Dear colleague,

A vertical proton at the magnetic equator has a cutoff that follows from one radial coordinate. For your soft-error estimate, this cutoff sets the lowest rigidity of the primary protons that can arrive vertically from far away.

**The model.** The Earth's field is a static dipole centred on the Earth, with no other field and no matter along the path. Distances $r$ are in Earth radii $a$, and the arrival point is at $r=1$ in the numerical examples. At the equator the field points north with strength $B_0/r^3$. Rigidity is $R=pc/q$, with momentum $p$ and charge $q>0$, and the field's scale of rigidity is

$$M=cB_0a .$$

I take an assumed surface field $B_0=$ 3.1 × 10⁻⁵ T and an assumed radius $a=$ 6.4 × 10⁶ m. These give $M=$ 59.5 GV. All values in GV or GeV below that use $M$ belong to this model Earth.

A proton moving in the equatorial plane stays there, because the field is normal to the plane and the force lies in it. The magnetic force does no work, so $p$ is constant. What remains is the balance between radial and east–west momentum.

**One conserved quantity.** Let $s$ be the eastward component of momentum divided by $p$. A radial velocity $v_r$ (positive outward) in a northward field $B$ gives an eastward force $-qv_rB$. With physical distance $\varrho=ar$, the angular momentum therefore obeys

$$\frac{d(\varrho\,ps)}{d\varrho}=-q\varrho B=-\frac{qB_0a^3}{\varrho^2}.$$

Vertical arrival at $r$ means $s=0$ there. Let $ur$ be the distance at any other point of the path, so that $u=1$ is the arrival point. Integration from the arrival point gives

$$s(u)=-\kappa\,\frac{u-1}{u^2},\qquad \kappa=\frac{M}{Rr^2}.$$

The minus sign says that the incoming proton has a westward component before it arrives, and the field removes that component on the way in.

The radial momentum follows from

$$\frac{p_r^2}{p^2}=1-s(u)^2 .$$

A path from infinity exists if the right-hand side stays positive for every $u\ge1$. The derivative of $(u-1)/u^2$ is $(2-u)/u^3$, so its maximum is $1/4$, at $u=2$. Hence

$$|s|_{\max}=\frac{\kappa}{4}=\frac{R_c}{R},\qquad \boxed{R_c=\frac{M}{4r^2}} .$$

For $R>R_c$ the proton moves inward all the way from infinity to the arrival point. For $R<R_c$ there is a band of distances where $p_r^2$ would be negative, and no path crosses it.

At $R=R_c$ itself,

$$1-s^2=\frac{(u-2)^2(u^2+4u-4)}{u^4}.$$

The double zero at $u=2$ makes the travel time, an integral of $du/\sqrt{1-s^2}$, diverge logarithmically. The proton approaches a westward circular orbit at twice the arrival distance and does not get past it in finite time. That orbit checks the factor of four: a circle of radius $2ra$ in a field $B_0/(2r)^3$ needs

$$R=c\,\frac{B_0}{8r^3}\,2ra=\frac{M}{4r^2}.$$

**Numbers at $r=1$.** The vertical cutoff is 14.9 GV. For a proton of mass $m_p$ this corresponds to a kinetic energy

$$E_c=\sqrt{(qR_c)^2+(m_pc^2)^2}-m_pc^2,$$

which is 14.0 GeV.

Take two protons, one on each side of the cutoff.

- At 20 GV, $|s|_{\max}=$ 0.743. The path is open. At $u=2$ the proton's direction is tilted 48.0 degrees westward from the inward radial direction, and at $u=1$ it is vertical.
- At 12 GV, the formula gives $\kappa/4=$ 1.24, which exceeds 1. The edges of the forbidden band solve $u^2-\kappa u+\kappa=0$, so they lie at $u=$ 1.39 and $u=$ 3.57. A vertical path traced backward from the arrival point turns round at the inner edge and returns to the Earth.

At what distances does the field leave a vertically arriving proton no radial momentum? The plot shows $p_r^2/p^2=1-s(u)^2$ for arrival at $r=1$ with rigidities of 20 GV, $R_c$ and 12 GV. The curve for 20 GV stays positive, the one for $R_c$ touches zero at $u=2$, and the one for 12 GV is negative throughout the forbidden band.

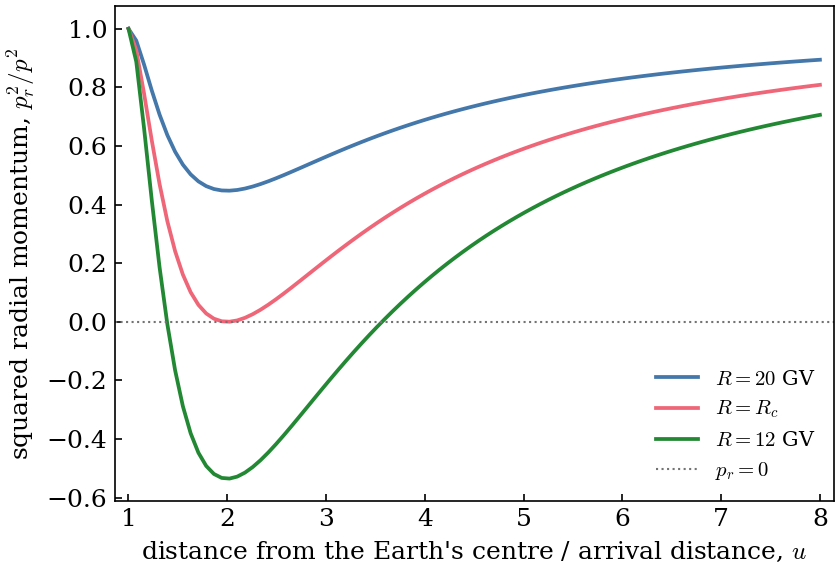

**The general statement.** Let $\lambda$ be magnetic latitude, with $\cos\lambda>0$, and let $k$ be the direction cosine of arrival from the west. Arrival from the west means eastward motion, so $k$ is the value of $s$ at the arrival point. Størmer's cutoff for positive particles is

$$R_c(\lambda,k)=\frac{M\cos^4\lambda}{r^2\left[1+\sqrt{1+k\cos^3\lambda}\,\right]^2}.$$

Here is why it holds as a lower bound on the rigidity of arrival. The dipole has the eastward vector potential $A=-B_0a^3\cos\lambda/\varrho^2$, where $\varrho$ is now the physical distance from the Earth's centre. Axial symmetry conserves the canonical angular momentum $\varrho\cos\lambda\,(ps+qA)$. Measure distance as $x=(\varrho/a)\sqrt{R/M}$ and distance from the dipole axis as $y=x\cos\lambda$. Conservation then reads

$$s=\frac{y}{x^3}-\frac{2\gamma}{y},$$

with a constant $\gamma$ for each path.

Suppose $\gamma>1$. On the cylinder $y=\gamma$ we have $x\ge\gamma$, so $s\le\gamma^{-2}-2<-1$, which is impossible. A particle inside the cylinder therefore stays inside. There $2\gamma/y-1>1$, so the condition $s\ge-1$ requires $y/x^3>1$. Since $y\le x$, this gives $x<1$. The particle is confined and cannot have come from infinity.

At the arrival point, $s=k$ turns the limiting case $\gamma=1$ into

$$k\cos\lambda\,x^2+2x-\cos^2\lambda=0,$$

whose smallest positive root is

$$x_c=\frac{\cos^2\lambda}{1+\sqrt{1+k\cos^3\lambda}} .$$

For $x<x_c$ the left-hand side is negative, which means $\gamma>1$. Also $x_c\le1$, so the point lies inside the cylinder. At the arrival point $x^2=Rr^2/M$, and $x<x_c$ becomes $R<R_c(\lambda,k)$. Every such arrival is blocked.

**Comparison.** For vertical arrival, $k=0$ and the general formula becomes $M\cos^4\lambda/(4r^2)$. At the equator it is $M/(4r^2)$, identical to the radial model. The model adds the converse for this direction: above the cutoff, the path from infinity does exist. The confinement argument by itself shows the blocking below it.

The equatorial values at $r=1$ also fix the sign of the west term:

| Arrival direction | $k$ | $R_c/M$ | $R_c$ (GV) |
|---|---:|---:|---:|
| From the western horizon | 1 | 0.172 | 10.2 |
| Vertical | 0 | 1/4 | 14.9 |
| From the eastern horizon | −1 | 1 | 59.5 |

The last row has its own check. A proton from the eastern horizon moves west, and the force $q\mathbf v\times\mathbf B$ then points toward the Earth. A circular orbit at $r=1$ requires $R=cB_0a=M$, as the formula gives for $k=-1$.

For your vertical proton spectrum at the magnetic equator, the lower limit in this model is thus $R_c=M/4$ at $r=1$, or 14.9 GV.